**Student:** WO₃ and MoO₃ in HF: which loses more thickness per dose, and does pressure decide it?

**Lecturer:** Take a model. Equal areas of the two oxides sit in separate, identical chambers. Each chamber gets the same dry HF dose at initial pressure $P$, equilibrates at fixed volume and temperature $T$, and is then emptied. The gases are ideal, and pure solid remains throughout. The assumed channels are

$$\mathrm{WO_3+6HF\rightleftharpoons WF_6+3H_2O}\quad(1)$$

$$\mathrm{MoO_3+2HF\rightleftharpoons MoO_2F_2+H_2O}\quad(2)$$

Selectivity $S$ is the thickness of WO₃ removed divided by that of MoO₃.

**Student:** Water is a second product. Doesn't that change the pressure law?

**Lecturer:** It does, so count every gas product. Let $a$ be the HF coefficient, $\nu_j$ the product coefficients and $n=\sum_j\nu_j$. Write $p=P/P^\circ$, with $P^\circ=$ 10⁵ Pa, and let $\xi$ be the reaction extent as a pressure divided by $P^\circ$. Then

$$K=\frac{\prod_j(\nu_j\xi)^{\nu_j}}{(p-a\xi)^a}\;\Rightarrow\;\xi=c\,(p-a\xi)^{a/n},\qquad c=\Big(\frac{K}{\prod_j\nu_j^{\nu_j}}\Big)^{1/n}.$$

With formula-unit volume $v$, chamber volume $V_c$ and area $A$, the thickness removed is $v\,\xi P^\circ V_c/(Ak_BT)$, which is a length. In the ratio, $V_c$, $A$ and $T$ cancel, apart from the temperature dependence of $K$. At low conversion, $a\xi\ll p$ in both chambers,

$$\boxed{S_0=\frac{v_1c_1}{v_2c_2}\,p^{\,a_1/n_1-a_2/n_2}}$$

For a single product with coefficient $b$, $c=K^{1/b}/b$ and $n=b$. Here $c_1=(K_1/3^3)^{1/4}$, $c_2=K_2^{1/2}$, and $S_0\propto p^{1/2}$.

**Student:** Four parameters remain: $p$, $K_1$, $K_2$ and $r=v_1/v_2$. Can they be grouped?

**Lecturer:** Use the converted HF fraction $x=a\xi/p$ and $m=a/n$:

$$x=\lambda(1-x)^m,\qquad \lambda=a\,c\,p^{m-1}.$$

The left side rises with $x$ and the right side falls, so there is one root between 0 and 1. For our channels,

$$\lambda_1=6c_1p^{1/2},\qquad \lambda_2=2c_2,\qquad x_2=\frac{\lambda_2}{1+\lambda_2},$$

$$S=\frac{r}{3}\,x_1\Big(1+\frac1{\lambda_2}\Big).$$

Thus $S$ is linear in $r$ at every conversion, and $r$ has no crossover.

**Student:** Doesn't lowering the pressure secure low conversion in both chambers?

**Lecturer:** It does so for WO₃, but not for MoO₃. $\lambda_2$ contains no pressure, because channel (2) has as many gas molecules on each side. As $p\to0$, $S/S_0\to1+\lambda_2$, so the boxed law also needs small $K_2$.

**Student:** Then derive the corrections.

**Lecturer:** For small $\lambda$, insert $x\simeq\lambda$ on the right: $x\simeq\lambda(1-m\lambda)$. With both groups small,

$$S\simeq S_0\left(1-\tfrac32\lambda_1+\lambda_2\right).$$

For large $\lambda$, $x\to1$, so $(1-x)^m\simeq1/\lambda$ and $x\simeq1-\lambda^{-1/m}$. With both groups large,

$$S\simeq\frac r3\left(1-\lambda_1^{-2/3}+\lambda_2^{-1}\right).$$

Taken one parameter at a time:

| Parameter | Small | Large | Crossover |
|---|---|---|---|
| $p$ | $S\propto p^{1/2}(1-\frac32\lambda_1)$ | $S\propto1-\lambda_1^{-2/3}$ | $p=1/(6c_1)^2$ |
| $K_1$ | $S\propto K_1^{1/4}(1-\frac32\lambda_1)$ | $S\propto1-\lambda_1^{-2/3}$ | $K_1=1/(48p^2)$ |
| $K_2$ | $S\propto K_2^{-1/2}(1+\lambda_2)$ | $S\propto1+\lambda_2^{-1}$ | $K_2=1/4$ |

Each crossover is where the leading asymptotes meet, $\lambda_1=1$ or $\lambda_2=1$.

**Student:** Does the square-root law break off at the crossover?

**Lecturer:** It bends. Differentiating $\ln\lambda_1=\ln x_1-\frac32\ln(1-x_1)$, with $\lambda_1\propto p^{1/2}$, gives

$$\frac{d\ln S}{d\ln p}=\frac{1-x_1}{2+x_1}.$$

This falls from $1/2$ to 0 as $x_1$ goes from 0 to 1. At $\lambda_1=1$, $x_1=$ 0.430 and the exponent is 0.234.

**Student:** Numbers, please.

**Lecturer:** Assume $K_1=$ 2, $K_2=$ 10⁻⁴ and $r=$ 1.1 at the working temperature. The results are therefore the model's, not measured properties of the oxides. Then $\lambda_2=$ 0.0200, and the pressure crossover is at 1.02 × 10⁴ Pa.

| $P$ (Pa) | $\lambda_1$ | $S_0$ | Full $S$ |
|---|---|---|---|
| 10 | 0.0313 | 0.574 | 0.559 |
| 1000 | 0.313 | 5.74 | 4.06 |
| 10⁵ | 3.13 | 57.4 | 12.1 |

The high-pressure plateau is $S=$ 18.7.

**Student:** So the preferred oxide switches. Where?

**Lecturer:** Set $S=1$. This requires $x_1=x_s=3x_2/r$, which must be below 1; here it is 0.0535. Inverting the equation for $x_1$,

$$P_s=P^\circ\left[\frac{x_s}{6c_1(1-x_s)^{3/2}}\right]^2.$$

That is 34.4 Pa, whereas setting $S_0=1$ gives 30.4 Pa. Below $P_s$ the model removes a greater thickness of MoO₃ per dose; above it, of WO₃.

The plot below shows the full $S$ and the low-conversion law $S_0$ against the initial HF pressure, with $K_1=$ 2, $K_2=$ 10⁻⁴ and $r=$ 1.1 held fixed. The two curves nearly coincide where they cross $S=1$; with rising pressure the full $S$ bends gradually away from the square-root law towards its plateau, while $S_0$ keeps climbing.

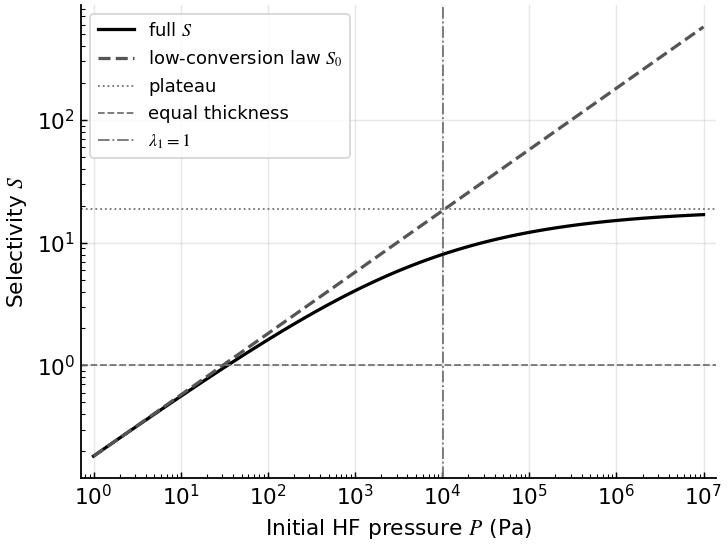

